Dear colleague,

The length that delivers the most intact photon pairs from your lossy guide is L = 1/α, where α is the power loss per unit length. Pump power, nonlinearity and collection bandwidth set the height of that maximum and leave its position alone. Below I derive this from the loss and gain of a short slice of guide, compare it with the length that gives the most single photons, and end with the numbers for your AlGaAs-on-insulator guide.

1. PREMISES AND CONVENTIONS

The source works by spontaneous four-wave mixing with one continuous pump. Two pump photons at frequency ν_p become a signal photon at ν_p + f and an idler photon at ν_p − f. I assume the following.

(a) The guide is uniform, with one transverse mode and one polarisation. Its Kerr response is instantaneous, with a single nonlinear coefficient γ for all the waves.

(b) Pump, signal and idler share the linear power loss α. With no nonlinearity, each power would fall as exp(−αz). There is no nonlinear loss and no other source of light in the signal and idler bands.

(c) The linear propagation constants satisfy k_s + k_i = 2k_p throughout the collected band.

(d) The pump is a classical wave, and pair creation takes a negligible part of its power in the model. P0 is the pump power inside the guide at z = 0.

(e) Signal and idler enter in vacuum, and the modes into which light is lost are in vacuum too.

(f) Pumping is weak: g = γP0/α is much smaller than 1. I keep the lowest nonvanishing order in g at fixed αL.

An "intact pair" is one whose two photons both reach the end of the guide, z = L. The rates below are counted there, inside the guide, before any outcoupling or detection.

To count modes, take a long time window T. Its frequencies are spaced by 1/T, so a signal band of width B holds BT modes when BT is large. Each has one idler partner at the mirrored frequency. If one such mode pair delivers an intact photon pair with probability p, the rate is

R = (BT)p/T = Bp.   (1)

The task is now to find p for one signal mode and its idler partner. Their annihilation operators are a_s and a_i, with [a_s, a_s†] = [a_i, a_i†] = 1, and signal operators commute with idler operators.

2. THE PUMP

Let A be the pump amplitude, normalised so that |A|² is the power P. With the carrier phase removed,

dA/dz = −(α/2)A + iγ|A|²A.

The first term removes power and the second changes the phase alone. Hence

P(z) = P0 exp(−αz),   (2)

and, for an input phase of zero, the pump phase is

Φ(z) = γ ∫₀ᶻ P(z′)dz′ = g[1 − exp(−αz)].

This phase never exceeds g.

The same Kerr response gives signal and idler a phase growth 2γP and couples them through A². Without loss,

da_s/dz = 2iγP a_s + iγA² a_i†,

and the idler equation follows by exchanging s and i. Now write a_s = b_s exp(2iΦ) and a_i = b_i exp(2iΦ). The phase growth cancels because dΦ/dz = γP. In the coupling term, A² brings the phase +2Φ, a_i† brings −2Φ, and division by the signal's phase factor brings another −2Φ. What remains is

db_s/dz = iγP exp(−2iΦ) b_i†.

Since Φ ≤ g, the factor exp(−2iΦ) differs from 1 by a term of order g. The coupling is itself of first order in g, so that difference first enters the pair amplitude at second order. I therefore set the factor to 1 here and return to it in section 6. The change from a to b alters no photon number and no modulus of a pair amplitude, so I write a for b from now on.

3. ONE SHORT SLICE

Cut the guide into slices of length δ. In each, let the loss act first and the gain second. Exchanging the order changes a slice by terms of order δ². There are L/δ slices, so the total change vanishes as δ → 0.

Three averages are needed:

N_s = ⟨a_s†a_s⟩, N_i = ⟨a_i†a_i⟩, M = ⟨a_s a_i⟩.

The first two are mean photon numbers. The third is the pair amplitude, which records the joint presence of signal and idler.

Loss. A slice acts as a beam splitter that transmits the power fraction 1 − αδ:

a_s → √(1 − αδ) a_s + √(αδ) v_s,
a_i → √(1 − αδ) a_i + √(αδ) v_i.

Here v_s and v_i are fresh vacuum modes, uncorrelated with the light in the guide and with each other. They keep the commutators equal to 1. In all three averages their contributions vanish, because an annihilation operator gives zero on the vacuum and the modes are uncorrelated. Therefore

N_s → (1 − αδ)N_s, N_i → (1 − αδ)N_i, M → (1 − αδ)M.

M takes one factor √(1 − αδ) from each photon. Their product is 1 − αδ, so the pair amplitude decays at the rate α and the pair probability at 2α.

Gain. Write κ = γP(z). To first order in δ,

a_s → a_s + iκδ a_i†, a_i → a_i + iκδ a_s†.

Multiplying the two gives

a_s a_i → a_s a_i + iκδ(a_s a_s† + a_i†a_i).

Because a_s a_s† = 1 + a_s†a_s, the average changes as

M → M + iκδ(1 + N_s + N_i).

The 1 in the bracket is the spontaneous part, which starts the process from vacuum. For the signal number,

a_s†a_s → a_s†a_s + iκδ(a_s†a_i† − a_s a_i),

so N_s grows by iκδ(M* − M) = 2κδ Im M. The idler number grows by the same amount.

Both numbers start at zero and obey the same equation, so N_s = N_i = N. M starts at zero and is driven by an imaginary term, so M = im with m real. Adding loss and gain and letting δ → 0 gives

dm/dz = −αm + κ(1 + 2N),   (3)
dN/dz = −αN + 2κm.   (4)

4. FROM THE PAIR AMPLITUDE TO A PROBABILITY

Loss and gain are linear transformations of modes that start in vacuum. The state is therefore Gaussian with zero mean, and its fourth-order averages factor into second-order ones:

⟨a_s†a_i†a_i a_s⟩ = |M|² + N_s N_i + |⟨a_s†a_i⟩|².

The last term is zero. The reason is a symmetry: the gain creates or removes one signal and one idler together, so it is unchanged when a_s is multiplied by exp(iθ) and a_i by exp(−iθ). The vacuum inputs share this symmetry. The average ⟨a_s†a_i⟩ would acquire the factor exp(−2iθ), so it must vanish.

By (3), m is of order g. By (4), N is then of order g². Hence |M|² is of order g² and N_s N_i of order g⁴. Events with two or more created pairs also have probability of order g⁴. At order g², the fourth-order average is thus the probability of finding one signal and one idler photon, and both come from the same pair:

p = m².   (5)

5. THE RATE AND ITS MAXIMUM

To lowest order the term 2N in (3) drops out. With (2),

dm/dz + αm = γP0 exp(−αz).

Multiply by exp(αz). The left side becomes the derivative of m exp(αz), and the right side becomes constant:

d[m exp(αz)]/dz = γP0.

Since m(0) = 0,

m(L) = γP0 L exp(−αL).   (6)

The same result can be read slice by slice:

m(L) = ∫₀ᴸ γP0 exp(−αz) exp[−α(L − z)] dz.

The first exponential is the pump decay before the pair is born at z. The second is the decay of the pair amplitude over the remaining distance. Their product is exp(−αL) for every z. An early slice has a strong pump and a long way out for its pair; a late slice has a weak pump and a short way out. The two effects cancel, so all slices contribute equally to the amplitude. That is the origin of the plain factor L.

Equations (1), (5) and (6) give

R(L) = B(γP0L)² exp(−2αL).   (7)

For L > 0, take the logarithm and differentiate:

d(ln R)/dL = 2/L − 2α.

This is positive for L < 1/α and negative for L > 1/α. The rate rises up to 1/α and falls beyond it, so

L_opt = 1/α,   (8)
R_max = B(γP0/α)² exp(−2).   (9)

At fixed P0, halving the loss doubles the best length and multiplies the maximum rate by four.

It matters that amplitudes are added before squaring. Had I added the probabilities of the slices, each would have carried exp(−2αz) exp[−2α(L − z)] = exp(−2αL). The sum would have been proportional to L exp(−2αL), with its maximum at 1/(2α). A guide cut to that length delivers, by (7), a fraction e/4 = 0.680 of the maximum rate. The amplitudes add because a pair that survives whole leaves the loss modes in vacuum, wherever it was born, so nothing distinguishes the slices.

6. CORRECTIONS TO THE PAIR AMPLITUDE

Two terms were dropped from the equation for the pair amplitude, and the effect of each on |M|² can be bounded.

The nonlinear phase changes (6) to

M(L) = iγP0 exp(−αL) ∫₀ᴸ exp[−2iΦ(z)] dz.

The modulus of the average of exp(−2iΦ) over the length is at most 1. It is at least the average of cos 2Φ, which is no smaller than 1 − 2g², because cos u ≥ 1 − u²/2 and Φ ≤ g. Squaring shows that the phase lowers |M|² by at most the fraction 4g².

The stimulated term 2N acts the other way. Put (6) into (4), multiply by exp(αz) and integrate. With x = αL,

N(L) = 2g² exp(−x) ∫₀ˣ t exp(−t) dt
     = 2g² exp(−x)[1 − (1 + x)exp(−x)].   (10)

Since exp(−t) ≤ 1 in the integral, N ≤ g²x² exp(−x). The right side is largest at x = 2, where it equals 4g²/e². The source in (3) is therefore raised by at most the fraction 8g²/e², and |M|² by at most 16g²/e², at the first order at which this term appears. Both corrections scale as g², so they vanish relative to (7) in the weak-pumping limit.

7. SINGLE PHOTONS PEAK AT A DIFFERENT LENGTH

Equation (10) also gives the signal photons that leave the guide, with or without their partners. Their number can be found in a second way, which checks that (10) is consistent with (5) and (6). A signal photon at the end either has its partner beside it, with probability m(L)², or lost its partner at some point z. At z the pair is whole with probability m(z)². The idler is lost in dz with probability α dz, and the signal then survives with probability exp[−α(L − z)]. Hence

N(L) = m(L)² + ∫₀ᴸ α m(z)² exp[−α(L − z)] dz.

With m from (6), the integral is

g² exp(−x) ∫₀ˣ t² exp(−t) dt = g² exp(−x)[2 − (x² + 2x + 2)exp(−x)].

Adding m(L)² = g²x² exp(−2x) cancels the x² term and returns (10).

The probability that a signal photon at the output has its partner beside it is

h = m²/N = x² exp(−x) / {2[1 − (1 + x)exp(−x)]}.

At the optimum x = 1 this becomes h = 1/[2(e − 2)] = 0.696. It contains the propagation loss in the guide alone.

To find the length that maximises N, differentiate (10) with respect to x:

dN/dx = 2g² exp(−2x)[1 + 2x − exp(x)].

The bracket is zero at x = 0, rises at first, and is concave, so it has one positive root. That root is x = 1.26. A guide chosen by its single-photon rate is therefore longer than one chosen by its rate of intact pairs.

αL, the guide length in units of 1/α, is varied in the plot at fixed g, with equal losses for all three waves; the curves show the signal photon number N and the intact-pair probability m², both divided by g². The intact pairs peak at αL = 1 and the signal photons at αL = 1.26. The gap between the curves is the contribution of signal photons that have lost their partners.

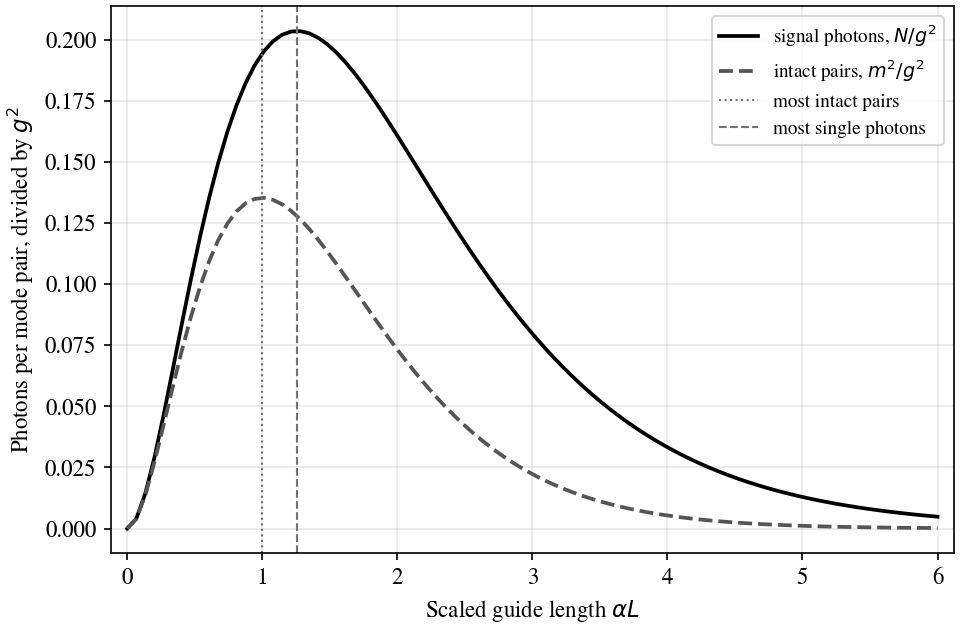

8. IF THE LOSSES DIFFER

Let the pump loss be α_p and the mean of the signal and idler losses be β = (α_s + α_i)/2. In the loss step the pair amplitude takes the factor √(1 − α_sδ)√(1 − α_iδ), which is 1 − βδ to first order. The sum over slices becomes

m(L) = γP0 ∫₀ᴸ exp(−α_p z) exp[−β(L − z)] dz
     = γP0 [exp(−βL) − exp(−α_pL)]/(α_p − β).

Its derivative vanishes when α_p exp(−α_pL) = β exp(−βL), which gives

L_opt = ln(α_p/β)/(α_p − β).   (11)

For α_p = β(1 + u) with u → 0, ln(1 + u)/(βu) → 1/β, and (8) returns. When the three losses differ, (11) is the formula to use in place of (8).

9. YOUR GUIDE IN NUMBERS

Your loss is quoted as a = 1.5 dB/cm. Over a length L the decibel loss is aL = 10 log₁₀[exp(αL)] = 10αL/ln 10, so

α = a ln 10/10 = 0.345 cm⁻¹.

I apply this value to pump, signal and idler. Equation (8) then gives

L_opt = 1/α = 2.90 cm.

The propagation loss over this length is 4.34 dB for each wave.

The rate in (7) stays above 0.9 of its maximum for lengths between 2.05 cm and 3.94 cm. These limits solve x² exp(2 − 2x) = 0.9 on the two sides of x = 1. The single-photon rate would peak at 3.64 cm.

For an absolute rate I need three more inputs, and all three are assumed: γ = 500 W⁻¹m⁻¹, P0 = 1 mW and B = 100 GHz. The rate that follows belongs to this model guide. The weak-pumping parameter is

g = γP0/α = 0.0145,

and the bound 4g² on the fractional reduction of |M|² by the nonlinear phase is 8.38 × 10⁻⁴. Each mode pair delivers an intact photon pair with probability

p = g² exp(−2) = 2.84 × 10⁻⁵,

and (9) gives

R_max = Bp = 2.84 × 10⁶ intact pairs per second

at the end of a guide 2.90 cm long.